# Cutoff gain from distributed electrostatic-discharge protection

Protection devices connected from a signal line to ground load the line with their capacitance. If the total capacitance $C$ is divided into $n$ equal parts separated by series inductors, the parts become shunt elements of a ladder. For a prescribed low-frequency impedance $R$, the series inductance per section and the cutoff angular frequency are

$$
L=\frac{R^2C}{n},\qquad \omega_c=\frac{2n}{RC}.
$$

The derivation finds the waves that the ladder carries, fixes $L$ from their impedance, and then compares the ladder with the undivided capacitance.

## Premises and conventions

1. The signal is small, and every protection device is in its off state. Each device is represented by a constant, lossless capacitance to a common ground.
2. The total capacitance $C$ is divided equally, so each device contributes $C_s=C/n$.
3. The series inductors are ideal: they have no resistance, no capacitance of their own and no mutual coupling.
4. Each of the $n$ identical sections is a symmetric T: a series inductance $L/2$, the shunt capacitance $C_s$, and a second series inductance $L/2$.

When sections are joined, two adjacent halves form one inductor $L$. The complete ladder therefore has $n$ capacitors, $n-1$ inner inductors $L$ and an inductor $L/2$ at each end. Its total inductance is $nL$.

Voltages and currents are complex rms amplitudes with time factor $e^{j\omega t}$, where $j^2=-1$ and $\omega>0$. At each port the current is counted positive from left to right. A transfer matrix gives the left-hand quantities in terms of the right-hand ones:

$$
\begin{pmatrix}V_1\\ I_1\end{pmatrix}
=M\begin{pmatrix}V_2\\ I_2\end{pmatrix}.
$$

The low-frequency impedance $R$ is the limit, as $\omega\to0$, of the ratio $V/I$ in a wave travelling to the right. The cutoff $\omega_c$ is the upper edge of the frequency interval in which such waves pass from section to section without a change of amplitude.

## Transfer matrix of one section

Across a series inductance $L/2$ the current is unchanged and the voltage drops by $j\omega LI/2$. Across a shunt capacitance the voltage is unchanged and the current drops by $j\omega C_sV$. The two element matrices are thus

$$
S=\begin{pmatrix}1&j\omega L/2\\0&1\end{pmatrix},\qquad
P=\begin{pmatrix}1&0\\j\omega C_s&1\end{pmatrix}.
$$

Multiplying them in the order in which the elements occur gives

$$
SP=\begin{pmatrix}1-\omega^2LC_s/2&j\omega L/2\\j\omega C_s&1\end{pmatrix},
$$

$$
M=SPS=
\begin{pmatrix}
1-\omega^2LC_s/2 & j\omega L\,(1-\omega^2LC_s/4)\\
j\omega C_s & 1-\omega^2LC_s/2
\end{pmatrix}.
$$

Define the dimensionless frequency

$$
x=\frac{\omega\sqrt{LC_s}}{2}.
$$

Then $\omega^2LC_s=4x^2$, and

$$
M=\begin{pmatrix}
1-2x^2 & j\omega L(1-x^2)\\
j\omega C_s & 1-2x^2
\end{pmatrix}.
$$

Since $\det S=\det P=1$, also $\det M=1$.

## Waves and the edge of the passband

A wave that repeats from section to section, apart from a constant factor, satisfies

$$
M\begin{pmatrix}V\\I\end{pmatrix}
=\mu\begin{pmatrix}V\\I\end{pmatrix}.
$$

Here $\mu$ is the ratio of the amplitude at the left of a section to that at its right. The trace of $M$ is $2(1-2x^2)$ and its determinant is 1, so the characteristic equation is

$$
\mu^2-2(1-2x^2)\mu+1=0.
$$

One quarter of its discriminant is

$$
(1-2x^2)^2-1=-4x^2(1-x^2).
$$

There are two frequency ranges to examine.

**Below the edge, $0<x<1$.** The discriminant is negative, and the roots are

$$
\mu=1-2x^2\pm2jx\sqrt{1-x^2}=e^{\pm j\theta},
$$

where $0<\theta<\pi$ and

$$
\cos\theta=1-2x^2,\qquad
\sin\theta=2x\sqrt{1-x^2},\qquad
\sin\frac{\theta}{2}=x.
$$

Because $|\mu|=1$, a section changes the phase of the wave and leaves its amplitude unchanged.

**Above the edge, $x>1$.** The roots are real:

$$
\mu=-\left(x\pm\sqrt{x^2-1}\right)^2.
$$

Their product is 1 and their magnitudes differ from 1. One solution decays towards the right and the other decays towards the left.

The passband consequently ends at $x=1$, which gives

$$
\omega_c=\frac{2}{\sqrt{LC_s}},\qquad x=\frac{\omega}{\omega_c}.
$$

## Impedance and the required inductance

In the passband, take $\mu=e^{j\theta}$. The amplitude at the right of a section is then $e^{-j\theta}$ times that at the left, a phase lag towards the right. The second row of the eigenvalue equation reads

$$
j\omega C_sV+\cos\theta\,I=e^{j\theta}I.
$$

Since $e^{j\theta}-\cos\theta=j\sin\theta$, the impedance of the wave is

$$
Z=\frac VI=\frac{\sin\theta}{\omega C_s}
=\frac{2x\sqrt{1-x^2}}{\omega C_s}
=\sqrt{\frac{L}{C_s}}\sqrt{1-x^2}.
$$

The last step uses $2x=\omega\sqrt{LC_s}$. The impedance is real and positive, so the wave carries power to the right. As $\omega\to0$, also $x\to0$, and the definition of $R$ requires

$$
R=\sqrt{\frac{L}{C_s}}.
$$

Solving for the inductance and inserting $C_s=C/n$ yields

$$
\boxed{L=R^2C_s=\frac{R^2C}{n}}.
$$

With this inductance, $\sqrt{LC_s}=RC_s=RC/n$. The cutoff becomes

$$
\boxed{\omega_c=\frac{2}{RC_s}=\frac{2n}{RC}}.
$$

The factor $n$ has two equal sources. Division reduces the capacitance per section by $n$, and the fixed impedance then reduces the inductance per section by $n$ as well. Their geometric mean, which sets the cutoff, also falls by $n$.

If each section instead kept the one-section inductance $R^2C$, its low-frequency impedance would be $R\sqrt n$ and its cutoff $2\sqrt n/(RC)$. The linear gain in $n$ therefore depends on adjusting the inductance along with the capacitance.

The total inductance is $nL=R^2C$, independent of $n$. The phase lag of the wave across all sections is

$$
n\theta=2n\arcsin\frac{\omega RC}{2n}.
$$

Its derivative with respect to $\omega$ at $\omega=0$ is $RC$. The low-frequency delay is thus also independent of $n$. At fixed $\omega$ and $n\to\infty$, the phase lag tends to $\omega RC$ and $Z$ tends to $R$.

## Power transfer between equal resistances

The cutoff describes waves on the ladder. To find the power delivered in a circuit, connect a source of open-circuit voltage $V_s$ and internal resistance $R$ at the left, and a load $R$ at the right.

First write the section matrix, for $0<x<1$, as

$$
M=\cos\theta\,\mathbf 1+j\sin\theta\,K,\qquad
K=\begin{pmatrix}0&Z\\1/Z&0\end{pmatrix}.
$$

The off-diagonal entries agree with the earlier matrix because

$$
Z\sin\theta=2xR(1-x^2)=\omega L(1-x^2),\qquad
\frac{\sin\theta}{Z}=\frac{2x}{R}=\omega C_s.
$$

Since $K^2=\mathbf 1$, the exponential series gives $M=e^{j\theta K}$. Hence

$$
M^n=e^{jn\theta K}=
\begin{pmatrix}
\cos n\theta & jZ\sin n\theta\\
(j/Z)\sin n\theta & \cos n\theta
\end{pmatrix}.
$$

The terminations impose $V_s=V_1+RI_1$ and $I_2=V_2/R$. Inserting the rows of $M^n$ gives

$$
\frac{V_s}{V_2}=2\cos n\theta+j\left(z+\frac1z\right)\sin n\theta,
\qquad z=\frac ZR=\sqrt{1-x^2}.
$$

The power available from the source is $|V_s|^2/(4R)$, and the load receives $|V_2|^2/R$. Their ratio is the transmitted fraction $T_n=4|V_2/V_s|^2$. Therefore

$$
\frac1{T_n}=\cos^2n\theta+\frac14\left(z+\frac1z\right)^2\sin^2n\theta.
$$

Using $(z+1/z)^2=4+(z-1/z)^2$ and

$$
\left(z-\frac1z\right)^2=\frac{(1-z^2)^2}{z^2}=\frac{x^4}{1-x^2},
$$

one obtains

$$
\frac1{T_n}=1+\frac{x^4\sin^2n\theta}{4(1-x^2)}.
$$

For one section, $\sin^2\theta=4x^2(1-x^2)$. For two sections, $\sin^22\theta=4\sin^2\theta\cos^2\theta$. It follows that

$$
\frac1{T_1}=1+x^6,\qquad
\frac1{T_2}=1+4x^6(1-2x^2)^2.
$$

The matrix entries are polynomials in $\omega$, so both sides of these two equations are polynomials in $\omega$. Their equality throughout the passband implies equality at higher frequencies too. In each expression $x=\omega/\omega_c$ is formed with the cutoff of the ladder concerned.

To find $T_n$ at cutoff, replace $4(1-x^2)$ by $\sin^2\theta/x^2$:

$$
\frac1{T_n}=1+x^6\frac{\sin^2n\theta}{\sin^2\theta}.
$$

As $\theta\to\pi$, the ratio of squared sines tends to $n^2$. Thus $T_n(\omega_c)=1/(1+n^2)$. Cutoff coincides with half-power transmission for $n=1$; for $n=2$ the transmitted fraction there is $1/5$.

The half-power point of the two-section ladder satisfies $4x^6(1-2x^2)^2=1$. For $x\le1/\sqrt2$ the left-hand side is below 1, since $2x^3\le1/\sqrt2$ and $0\le1-2x^2\le1$. For $x>1/\sqrt2$ the condition becomes

$$
2x^3(2x^2-1)=1,
$$

whose left-hand side increases from zero. The single positive solution is $x=$ 0.911.

## Comparison with the undivided capacitance

Now remove the inductors and place all of $C$ across the line between the same resistances. The current balance at the common node is

$$
\frac{V_s-V_2}{R}=\frac{V_2}{R}+j\omega CV_2,
$$

so that $V_s/V_2=2+j\omega RC$. The transmitted fraction is

$$
T_0=\frac{1}{1+(\omega RC/2)^2}.
$$

It equals one half at $\omega_0=2/(RC)$. The ladder cutoff therefore obeys

$$
\frac{\omega_c}{\omega_0}=n.
$$

This is the cutoff gain relative to the half-power frequency of the undivided capacitance. The ratio of half-power frequencies is a different quantity: for two sections it is $2x$ at the half-power solution above, or 1.82.

The low-frequency mismatch also changes. Because the networks are lossless, the reflected fraction of the available power is $1-T$. As $\omega\to0$, the ratio $\sin^2n\theta/\sin^2\theta$ tends to $n^2$, and the leading terms are

$$
1-T_0\simeq\left(\frac{\omega RC}{2}\right)^2,\qquad
1-T_n\simeq n^2x^6=\frac{1}{n^4}\left(\frac{\omega RC}{2}\right)^6.
$$

The ladder cancels the leading mismatch of the undivided capacitance, and division reduces the remaining leading term as $n^{-4}$.

## Two-section spiral-inductor network at 5 GHz

Consider a model input network with $n=2$ at a signal frequency of 5 GHz. The assumed port resistance is 50 Ω and the assumed total protection capacitance is 1.5 pF. The spirals are represented by the ideal, uncoupled inductors of the premises.

Each shunt device has capacitance $C/2=$ 0.750 pF. The inductance per section is

$$
L=\frac{R^2C}{2},
$$

which equals 1.88 nH. The network has one central spiral of this inductance and two end spirals of 0.938 nH each. The cutoff frequency is

$$
f_c=\frac{\omega_c}{2\pi}=\frac{2}{\pi RC},
$$

or 8.49 GHz. At the signal frequency, $x=f/f_c=$ 0.589.

The table compares this network with the undivided capacitance and with a one-section ladder of the same $R$ and $C$. The characteristic frequency is the half-power frequency in the first row and the ladder cutoff in the other two.

| Network | $L$ per section (nH) | Characteristic frequency (GHz) | Transmitted fraction at the signal frequency |
|---|---:|---:|---:|
| Undivided $C$ | none | 4.24 | 0.419 |
| One section | 3.75 | 4.24 | 0.272 |
| Two sections | 1.88 | 8.49 | 0.985 |

The signal frequency lies above the cutoff of the one-section ladder and below that of the two-section ladder. Two is therefore the smallest number of sections that places this signal in the passband for the assumed $R$ and $C$.

The curves for the undivided capacitance and the one-section ladder cross at half power, at 4.24 GHz, where the two-section ladder still transmits nearly all the available power. The figure shows the transmitted fraction of the three networks against frequency, with $R=$ 50 Ω and $C=$ 1.5 pF held fixed. At the marked signal frequency the one-section ladder transmits less than the undivided capacitance, whereas the two-section ladder falls to half power only at a higher frequency, 7.73 GHz.

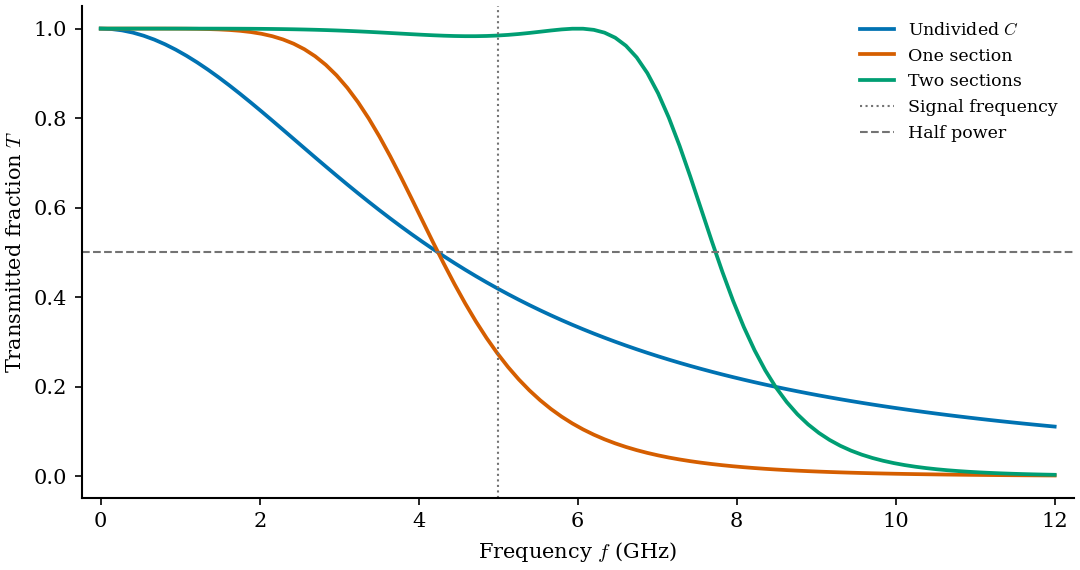

The two-section network reflects a fraction 0.0154 of the available power, corresponding to a return loss $-10\log_{10}(1-T_2)$ of 18.1 dB. For the undivided capacitance the reflected fraction is 0.581 and the return loss is 2.36 dB. In this model, dividing the same total capacitance between two matched sections doubles the characteristic frequency and raises the transmitted fraction from 0.419 to 0.985.